# How should a fixed vertical pitch be shared between gate and dielectric for the least word-line RC?

**Question.** In a three-dimensional NAND array the word lines are flat conducting plates stacked with dielectric between them, and my layer pitch $h$ is fixed. A thicker plate has less resistance, but it sits closer to its neighbours and has more capacitance. Which thickness gives the least $RC$? How does the answer change if a resistive liner of thickness $d$ takes up part of the gate slot above and below the metal? The case I need in the end is a gate-first stack of polysilicon layers at a pitch of 60 nm, without a liner.

## Answer

If the capacitance between planes dominates, and the liner is part of the electrode but carries no current along the line, $RC$ is least at a gate slot height of $h/2+d$. The conducting metal and the dielectric then have the same thickness, $h/2-d$. The seven problems below derive this, work out what its premises require, and apply it to your stack.

### Model and notation

From bottom to top, one period of the stack consists of a liner of thickness $d$, metal of thickness $m$, a second liner of thickness $d$, and dielectric of thickness $s$. "Metal" means the conducting core of the word line, whatever it is made of. The gate slot holds the metal and both liners. With $a$ for its height,

$$m=a-2d,\qquad s=h-a. \tag{1}$$

Both thicknesses must be positive, so $2d<a<h$, which requires $h>2d$. The premises are these:

1. The word line is a uniform strip of length $L$ and width $w$. Its metal is ohmic, with a resistivity $\rho$ that does not depend on $m$.
2. The liner carries no current along the line. It conducts well enough across its thickness to be at the potential of the adjacent metal.
3. The dielectric has a permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that does not depend on $s$. Its field is vertical and uniform across the gap; edge fields are left out, with $L,w\gg h$.
4. The capacitance of the line is that to the two neighbouring planes, which are held at fixed potentials along their whole length.
5. The line has no inductance and no leakage. The quantities $h$, $d$, $L$ and $w$ stay fixed while $a$ is varied.

### Problem 1. Resistance and capacitance of one plane

*Find the end-to-end resistance $R$, the total capacitance $C$ and their product as functions of the slot height.*

**Solution.** By premise 2 the current along the line flows through the metal cross-section $wm$. The resistance per unit length is

$$r=\frac{\rho}{wm}.$$

By the same premise the electrode ends at the outer face of the liner. The field therefore spans the thickness $s$, and each neighbour contributes $\varepsilon w/s$ per unit length. Both neighbours are at fixed potentials, so a change in the voltage of the line changes the charge on both faces, and the two contributions add:

$$c=\frac{2\varepsilon w}{s}.$$

With $R=rL$, $C=cL$ and equation (1),

$$RC=\frac{2\rho\varepsilon L^2}{ms}=\frac{2\rho\varepsilon L^2}{(a-2d)(h-a)}. \tag{2}$$

The width has cancelled, because a wider strip loses resistance in the same proportion as it gains capacitance. The slot height enters through the product $ms$.

### Problem 2. Why RC is the quantity to minimise

*(a) The line is driven by a voltage step $V_0$ at $x=0$ and is open at $x=L$. Show that the time its far end takes to reach a given fraction of the step is $RC$ times a number independent of $a$. (b) Show that this scaling survives when the neighbours are resistive lines of the same kind.*

**Solution.** (a) Let $V(x,t)$ be the change in voltage since the step at $t=0$, and $I(x,t)$ the current towards larger $x$. Ohm's law and charge conservation give

$$\frac{\partial V}{\partial x}=-rI,\qquad \frac{\partial I}{\partial x}=-c\,\frac{\partial V}{\partial t}.$$

Eliminate $I$ and introduce $v=V/V_0$, $\xi=x/L$ and $\theta=t/(RC)$. Since $rcL^2=RC$,

$$\frac{\partial v}{\partial\theta}=\frac{\partial^2v}{\partial\xi^2},$$

with $v=0$ initially, $v=1$ at $\xi=0$, and $\partial v/\partial\xi=0$ at $\xi=1$. Neither the equation nor these conditions contain $a$.

To solve it, expand $1-v$ in the functions $\sin k_n\xi$ with $k_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$ They vanish at the driven end and have zero slope at the open end, and each decays as $e^{-k_n^2\theta}$. The initial value $1-v=1$ has the coefficients

$$\frac{\int_0^1\sin k_n\xi\,d\xi}{\int_0^1\sin^2k_n\xi\,d\xi}=\frac{1/k_n}{1/2}=\frac{2}{k_n}.$$

At the far end $\sin k_n=(-1)^n$, so

$$v(1,\theta)=1-\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\exp\left[-\frac{(2n+1)^2\pi^2\theta}{4}\right]. \tag{3}$$

The slowest term has the time constant $4RC/\pi^2$. Solving $v(1,\theta)=9/10$ numerically shows that the far end reaches nine tenths of the step after a time of 1.031 $RC$. Another fraction gives another number, again independent of $a$, so the slot height that minimises $RC$ minimises each of these delays.

(b) Number the planes by $j$. The change in charge per unit length on plane $j$ is $(c/2)(2V_j-V_{j+1}-V_{j-1})$. The same steps give

$$\frac{\partial}{\partial\theta}\left(v_j-\frac{v_{j+1}+v_{j-1}}{2}\right)=\frac{\partial^2v_j}{\partial\xi^2}.$$

Let each line be open at its far end and either stepped or held at its near end, and let the planes bounding the stack be at fixed potentials. The scaled problem again does not contain $a$. Its delays are therefore numbers times $RC$, and they are least at the same slot height.

### Problem 3. The best slot height

*Minimise equation (2) over $2d<a<h$. Find the metal and dielectric thicknesses, the metal share of the pitch and the least $RC$.*

**Solution.** Minimising $RC$ means maximising $ms$. By equation (1) the sum of the two factors does not depend on $a$:

$$m+s=h-2d\equiv H.$$

Here $H$ is the part of the pitch left after both liners have been subtracted. The identity $ms=\tfrac14(m+s)^2-\tfrac14(m-s)^2$ becomes

$$(a-2d)(h-a)=\frac{(h-2d)^2}{4}-\left(a-\frac h2-d\right)^2. \tag{4}$$

The first term is fixed, and the subtracted square vanishes at a single point. The product is therefore greatest, and $RC$ least, at

$$\boxed{a_*=\frac h2+d,\qquad m_*=s_*=\frac h2-d.} \tag{5}$$

This point is the middle of the interval $2d<a<h$, so it is allowed whenever $h>2d$. The conducting metal takes the share

$$\frac{m_*}{h}=\frac12-\frac dh$$

of the pitch, and the slot takes $1/2+d/h$. Substitution in equation (2) gives

$$(RC)_{\min}=\frac{8\rho\varepsilon L^2}{(h-2d)^2}. \tag{6}$$

The logarithmic derivative shows why the two thicknesses come out equal:

$$\frac{\partial\ln(RC)}{\partial a}=-\frac1m+\frac1s.$$

Moving a thin slice $\delta a$ from the dielectric to the metal lowers $R$ by the fraction $\delta a/m$ and raises $C$ by the fraction $\delta a/s$. The exchange lowers the product as long as the metal is the thinner of the two.

Equation (5) contains neither $\rho$ nor $\varepsilon$, nor the lateral dimensions. For the same reason, any correction that multiplies $R$ or $C$ by a factor independent of $a$ rescales equation (6) and leaves the optimum in place.

### Problem 4. The cost of missing the optimum and of the liner

*Find the range of slot heights within which $RC$ exceeds its minimum by at most a fraction $p$. Then find the cost of choosing $a=h/2$ in the presence of a liner, and the dependence of the minimum on liner and pitch.*

**Solution.** Measure the departure from the optimum by

$$u=\frac{2(a-a_*)}{h-2d},\qquad -1<u<1.$$

Equation (4) then reads $ms=\tfrac14H^2(1-u^2)$, and so

$$\frac{RC}{(RC)_{\min}}=\frac{1}{1-u^2}. \tag{7}$$

The penalty is the same for equal departures in either direction, and it starts at second order in $u$. The condition $RC\le(1+p)(RC)_{\min}$ is equivalent to $u^2\le p/(1+p)$, or

$$|a-a_*|\le\frac{h-2d}{2}\sqrt{\frac{p}{1+p}}. \tag{8}$$

The choice $a=h/2$ leaves metal in the slot if $h>4d$. It corresponds to $u=-2d/(h-2d)$, for which equation (7) gives

$$\frac{RC(a=h/2)}{(RC)_{\min}}=\frac{(h-2d)^2}{h(h-4d)}.$$

The liner itself, by equation (6), raises the minimum by the factor $h^2/(h-2d)^2$ over that of an unlined stack with the same $h$, $\rho$, $\varepsilon$ and $L$. The dependence on pitch at fixed $d$ is

$$\frac{\partial\ln(RC)_{\min}}{\partial\ln h}=-\frac{2h}{h-2d}.$$

Without a liner the minimum grows as $h^{-2}$ when the pitch shrinks. With one it grows faster, and it diverges as $h$ approaches $2d$.

As an example, take a model stack with a pitch of 60 nm and an assumed liner of 3 nm. The best slot is 33 nm high and leaves 27 nm each of metal and dielectric. The liner raises the minimum by a factor of 1.235. Choosing $a=h/2$ would multiply $RC$ by a further 1.012.

The shift of the optimum and the cost of missing it both appear when equation (2) is plotted against the slot height at the pitch of 60 nm, without a liner and with the 3 nm liner, in units of the unlined minimum $8\rho\varepsilon L^2/h^2$. The liner moves the minimum from 30 nm to 33 nm and raises $RC$ at every slot height. Each curve is symmetric about its minimum and flat near it, and climbs steeply only when the metal or the dielectric becomes thin.

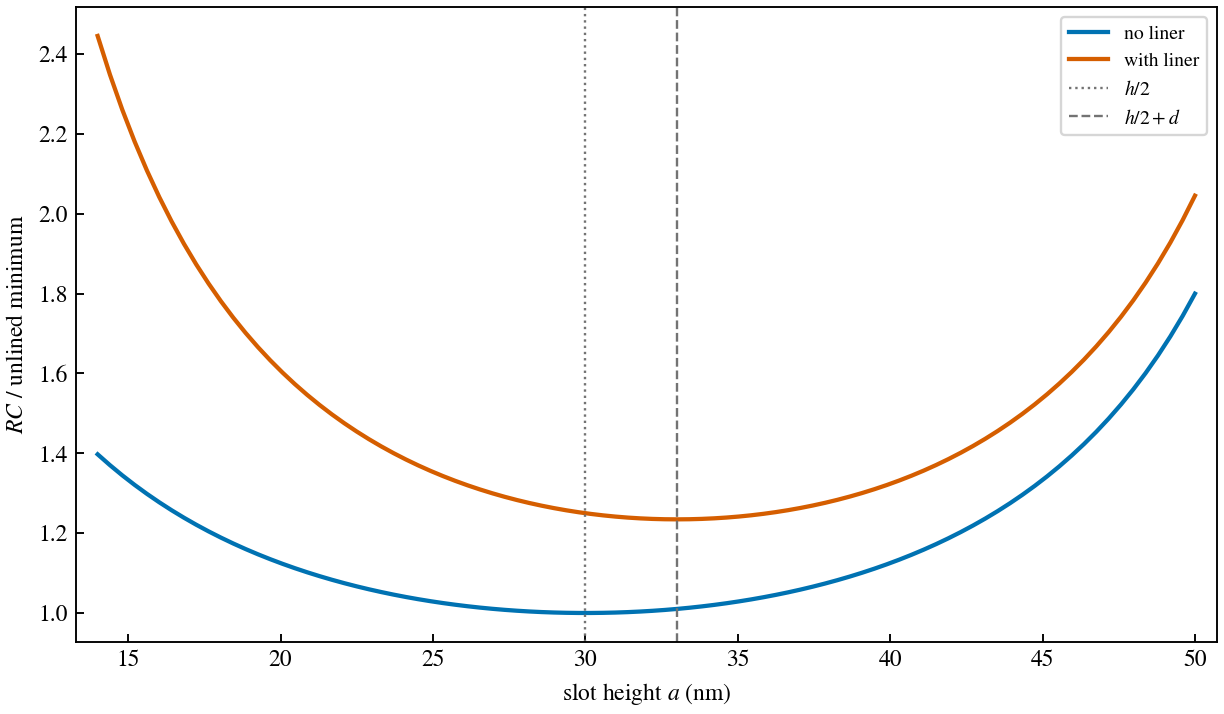

### Problem 5. What "resistive liner" has to mean

*Give the liner a finite resistivity $\rho_\ell$ and put $\eta=\rho/\rho_\ell$, with $0<\eta\le1$. (a) Find the optimum when the liner shares the current along the line. (b) Find the condition under which it belongs to the electrode. (c) Compare with an insulating liner of permittivity $\varepsilon_\ell$.*

**Solution.** (a) The metal and the two liners conduct in parallel:

$$\frac1r=w\left(\frac{a-2d}{\rho}+\frac{2d}{\rho_\ell}\right)=\frac w\rho\,\bigl[a-2(1-\eta)d\bigr].$$

The capacitance is unchanged, so equation (2) holds with $d$ replaced by $(1-\eta)d$. Problem 3 then gives

$$a_{\rm opt}=\frac h2+(1-\eta)d, \tag{9}$$

provided that this slot still contains metal, which requires $h>2(1+\eta)d$. At this optimum $s=m+2\eta d$: the dielectric is as thick as a layer of metal with the conductance of the whole slot. The optimum lies below $a_*$ by $\eta d$, and the liners carry $2\eta d/m$ times the current of the metal.

(b) Treat each liner as a pure resistor across its thickness. Between the metal of one plane and that of the next, a unit area has the resistance $2\rho_\ell d$ in series with the capacitance $\varepsilon/s$. For a time dependence $e^{i\omega t}$ its admittance is

$$\frac{i\omega\varepsilon/s}{1+i\omega\tau_\ell},\qquad \tau_\ell=\frac{2\rho_\ell d\,\varepsilon}{s}.$$

This reduces to the admittance of the bare capacitor when $\omega\tau_\ell\ll1$. By Problem 2 the line responds on the time scale $RC$, and equation (2) gives

$$\frac{\tau_\ell}{RC}=\frac{dm}{\eta L^2}.$$

Together, parts (a) and (b) turn premise 2 into the condition

$$\frac{dm}{L^2}\ll\eta\ll\frac{m}{2d}. \tag{10}$$

For the lined model stack of Problem 4, assume a resistivity ratio $\eta$ of 0.05 and a length of 1 mm. At the slot height $a_*$ the ratio $\tau_\ell/RC$ is 1.6 × 10⁻⁹, and the ratio of liner current to metal current is 0.011. Equation (9) moves the best slot height from 33.00 nm to 32.85 nm.

(c) An insulating liner belongs to the gap. The two liners and the dielectric are capacitors in series, so

$$c=\frac{2\varepsilon w}{s+2d\,\varepsilon/\varepsilon_\ell}.$$

The product to maximise is now $m\,(s+2d\,\varepsilon/\varepsilon_\ell)$. Its factors again have a fixed sum, so they are equal at the optimum, which gives

$$a_{\rm opt}=\frac h2+d+\frac{\varepsilon}{\varepsilon_\ell}\,d,$$

provided that this is less than $h$. An insulating liner thus calls for a taller slot than the resistive liner of equation (5).

### Problem 6. What "interplane capacitance dominant" has to mean

*Return to the liner of premise 2, but relax premise 4. Let the line also have a capacitance $\kappa a$ per unit length to the vertical channels, which are held at fixed potential. This term is proportional to the gate height, with $\kappa$ constant. Keep $r$ and the interplane term as in Problem 1. How far does the optimum move?*

**Solution.** The capacitance per unit length is now $2\varepsilon w/s+\kappa a$. With $a=m+2d$,

$$RC=\frac{2\rho\varepsilon L^2}{ms}+\frac{\rho\kappa L^2}{w}\left(1+\frac{2d}{m}\right). \tag{11}$$

Differentiate with respect to $m$, using $s=H-m$:

$$\frac{\partial(RC)}{\partial m}=\frac{2\rho\varepsilon L^2}{m^2}\left[\frac{m-s}{s^2}-b\right],\qquad b=\frac{\kappa d}{\varepsilon w}.$$

The first term in the bracket equals $(H-2s)/s^2$, whose derivative with respect to $s$ is $-2(H-s)/s^3<0$. It therefore rises steadily with $m$, from $-1/H$ at $m=0$ to infinity as $m$ approaches $H$. Since $b\ge0$, the bracket changes sign once, from negative to positive, and that point is the minimum. There $m-s=bs^2$, or $bs^2+2s-H=0$, with the positive root

$$s_{\rm opt}=\frac{H}{1+\sqrt{1+bH}}.$$

Let $\gamma=\kappa as/(2\varepsilon w)$ be the ratio of channel capacitance to interplane capacitance at this optimum. Equations (1) and (5) give $a-a_*=(m-s)/2$, so that

$$a_{\rm opt}-a_*=\frac{bs^2}{2}=\gamma d\,\frac sa,$$

with $s$ and $a$ taken at the optimum. Because $s\le m\le a$ there,

$$0\le a_{\rm opt}-a_*\le\gamma d. \tag{12}$$

When the interplane capacitance dominates, $\gamma\ll1$, the shift is a small fraction of the liner thickness. For $d=0$ the shift vanishes for any $\kappa$. The resistance then falls as $1/a$ while the channel capacitance grows as $a$, and their product adds the constant $\rho\kappa L^2/w$ to equation (11).

### Problem 7. Polysilicon gate-first layers without a liner

*The pitch is 60 nm and there is no liner. Find the best polysilicon thickness, the resulting $RC$ and delay, and the range of thicknesses that keeps $RC$ within 5 % of its minimum. Then add the channel capacitance.*

**Solution.** Gate-first means here that the polysilicon layers deposited with the stack are themselves the word lines. The slot height is then the polysilicon thickness, $a=m$, and $d=0$. Model the polysilicon as a uniform ohmic conductor with its charge on its surfaces, without a depletion layer and with a resistivity independent of thickness.

Equation (5) gives $a_*=m_*=s_*=h/2$. That is 30 nm of polysilicon and 30 nm of dielectric, a conductor share of one half.

For the size of $RC$, assume a model line with a resistivity of 0.001 Ω cm, a relative permittivity of 4, a length of 1 mm and a width of 1 µm. The formulas of Problem 1 and equation (7) give:

| Polysilicon (nm) | Dielectric (nm) | $R$ (kΩ) | $C$ (pF) | $RC$ (µs) | $RC/(RC)_{\min}$ |
|---|---|---|---|---|---|
| 15 | 45 | 667 | 1.57 | 1.05 | 1.33 |
| 24 | 36 | 417 | 1.97 | 0.820 | 1.04 |
| 30 | 30 | 333 | 2.36 | 0.787 | 1 |
| 36 | 24 | 278 | 2.95 | 0.820 | 1.04 |
| 45 | 15 | 222 | 4.72 | 1.05 | 1.33 |

Exchanging the two thicknesses leaves $RC$ unchanged, as equation (2) requires. The minimum, $8\rho\varepsilon L^2/h^2$ by equation (6), is 0.787 µs. With the neighbours at fixed potentials, equation (3) gives a slowest time constant of 0.319 µs, and the far end reaches nine tenths of a step after 0.812 µs.

By equation (8), $RC$ stays within 5 % of its minimum for polysilicon thicknesses from 23.5 nm to 36.5 nm. This range is set by the pitch and the tolerance, and none of the assumed values enters it.

Now add a channel capacitance with an assumed $\kappa$ of 0.02 F/m². At equal thicknesses it is 0.254 times the interplane capacitance. By equation (11) it adds 0.200 µs at every thickness, which raises the minimum to 0.987 µs without moving it.

These resistances, capacitances and times belong to the model line, since they rest on its assumed parameters. The best division of the pitch follows from the premises for any values of those parameters: **at a pitch of 60 nm without a liner, the word-line $RC$ is least with 30 nm of polysilicon and 30 nm of dielectric.**